# Inverse-time relaxation current: the sharp-front assumption

## Statement

A film of thickness $d$ contains filled electron traps of uniform density $N$ per volume. A trap at distance $x$ from the near electrode empties into that electrode with time constant $\tau(x)=\tau_0e^{2\kappa x}$. With $L=\ln(t/\tau_0)$, the sharp-front result for the external current density is

$$J_{\rm f}=\frac{qN}{2\kappa t}\,\frac{x_{\rm f}}{d},\qquad x_{\rm f}=\frac{L}{2\kappa}.$$

It assumes that each trap empties abruptly at $t=\tau(x)$. If each trap instead empties exponentially, then for $\tau_0\ll t\ll\tau_0e^{2\kappa d}/(1+2\kappa d)$

$$J=\frac{qN}{2\kappa t}\,\frac{x_{\rm f}+\gamma/(2\kappa)}{d},\qquad \frac{J-J_{\rm f}}{J_{\rm f}}=\frac{\gamma}{L},$$

where $\gamma$ is Euler's constant, 0.5772.

**Premises and conventions.** The bias has filled all traps. At $t=0$ it is removed and the electrodes are held at equal potential. The far electrode exchanges no electrons with the traps, and released electrons are not recaptured. $\kappa$ is constant, the permittivity $\varepsilon$ is uniform, and $q>0$ is the elementary charge. Positive $J$ flows through the external wire from the far to the near electrode.

## Size in a nitride film

Take a model nitride film 7 nm thick after removal of a 3 V bias. The assumed parameters are $N=$ 10¹⁸ cm⁻³, $\kappa=$ 5 nm⁻¹ and $\tau_0=$ 10⁻¹³ s.

| $t$ (s) | $x_{\rm f}$ (nm) | $J_{\rm f}$ (A/cm²) | $J$ (A/cm²) | correction (%) |
|---|---|---|---|---|
| 10⁻⁶ | 1.61 | 3.69 × 10⁻⁴ | 3.82 × 10⁻⁴ | 3.58 |
| 10⁻³ | 2.30 | 5.27 × 10⁻⁷ | 5.40 × 10⁻⁷ | 2.51 |
| 1 | 2.99 | 6.85 × 10⁻¹⁰ | 6.98 × 10⁻¹⁰ | 1.93 |

The front shift is the same at all three times: $\gamma/(2\kappa)=$ 0.0577 nm. The bias enters through the filled initial state, so its value does not appear in the correction.

## Proof

### The weight $x/d$

Let a sheet of $\sigma$ electrons per area lie at $x$. Let $E_1$ and $E_2$ be the fields on its near and far sides, positive towards the far electrode. Equal electrode potentials and Gauss's law give

$$E_1x+E_2(d-x)=0,\qquad \varepsilon(E_2-E_1)=-q\sigma.$$

Hence $E_2=-q\sigma x/(\varepsilon d)$, and the far electrode carries the charge $-\varepsilon E_2=q\sigma x/d$ per area. When the sheet has moved into the near electrode, this charge is zero. The external wire has therefore carried $q\sigma x/d$ from the far to the near electrode.

### Where the assumption enters

The assumption replaces the occupied fraction $e^{-t/\tau(x)}$ by a step: zero for $x<x_{\rm f}$ and one for $x>x_{\rm f}$. The charge passed by time $t$ is then

$$Q_{\rm f}=qN\int_0^{x_{\rm f}}\frac{x}{d}\,dx=\frac{qN}{d}\,\frac{x_{\rm f}^2}{2}.$$

Since $dx_{\rm f}/dt=1/(2\kappa t)$, differentiation gives $J_{\rm f}$.

### Dropping it

With exponential emptying, the release rate per volume is $Ne^{-t/\tau}/\tau$, so

$$J=\frac{qN}{d}\int_0^d x\,\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx.$$

Substitute $u=t/\tau(x)$. Then $x=(L-\ln u)/(2\kappa)$ and $dx=-du/(2\kappa u)$, which gives

$$J=\frac{qN}{d\,t\,(2\kappa)^2}\,B,\qquad B=\int_b^a(L-\ln u)e^{-u}\,du,$$

with $a=t/\tau_0$ and $b=ae^{-2\kappa d}$. Integration by parts yields

$$B=2\kappa d\,e^{-b}-E_1(b)+E_1(a),\qquad E_1(z)=\int_z^\infty\frac{e^{-s}}{s}\,ds.$$

Here $E_1(z)$ with an argument denotes the exponential integral. Use

$$E_1(b)=-\gamma-\ln b+\int_0^b\frac{1-e^{-s}}{s}\,ds$$

and $\ln b=L-2\kappa d$ to obtain

$$B=L+\gamma-2\kappa d(1-e^{-b})-\int_0^b\frac{1-e^{-s}}{s}\,ds+E_1(a).$$

Because $0\le1-e^{-s}\le s$ for $s\ge0$, the two subtracted terms together are at most $(1+2\kappa d)b$. The last term is below $e^{-a}/a$. Both bounds vanish in the stated time range, leaving $B=L+\gamma$ and the corrected current.

In the table, $(1+2\kappa d)b$ is largest at the latest time, where it equals 2.8 × 10⁻¹⁶. The smallest $a$ is 1.00 × 10⁷. Neither remainder changes a printed digit.

## Consequences

**The correction comes from the weight.** The total release rate per area is

$$N\int_0^d\frac{e^{-t/\tau}}{\tau}\,dx=\frac{N}{2\kappa t}\left(e^{-b}-e^{-a}\right).$$

In the same time range this equals the sharp-front rate $N/(2\kappa t)$. Exponential emptying thus leaves the number of electrons released per time unchanged, but moves their mean starting depth from $x_{\rm f}$ to $x_{\rm f}+\gamma/(2\kappa)$.

Trap depth $x$ is varied at fixed $t=$ 10⁻³ s, $\kappa=$ 5 nm⁻¹ and $\tau_0=$ 10⁻¹³ s, and the curve shows the release rate per volume, $Ne^{-t/\tau}/\tau$, multiplied by $t/N$. The rate peaks at the sharp front $x_{\rm f}$, but its longer tail towards greater depth places the mean at $x_{\rm f}+\gamma/(2\kappa)$.

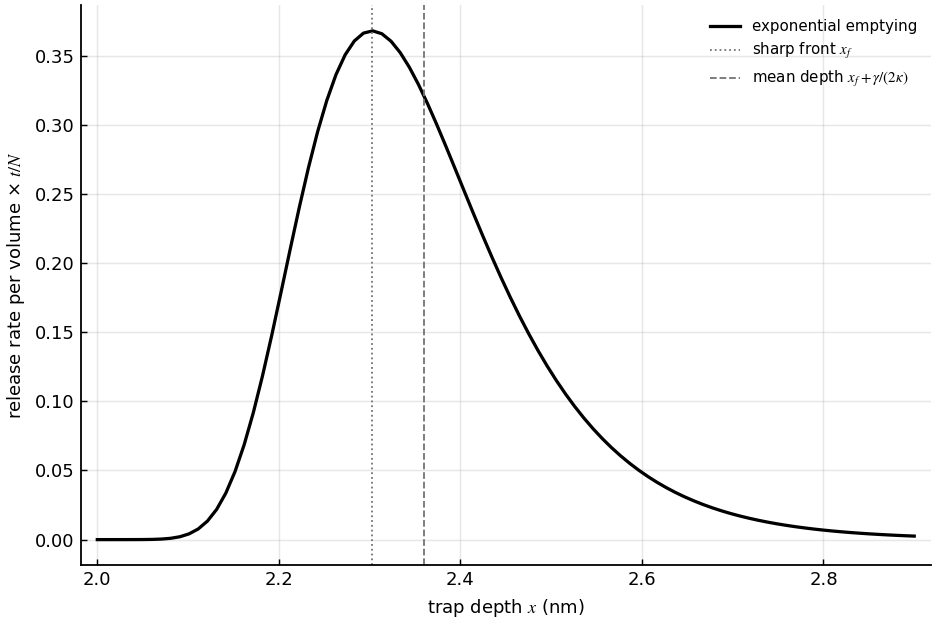

**A fitted $\tau_0$ is shifted more strongly.** Since $L+\gamma=\ln[t/(\tau_0e^{-\gamma})]$, the corrected current has the sharp-front form with $\tau_0e^{-\gamma}$ in place of $\tau_0$. Fitting the sharp-front formula to it, with $N$ and $\kappa$ known, returns 0.561 times the true $\tau_0$.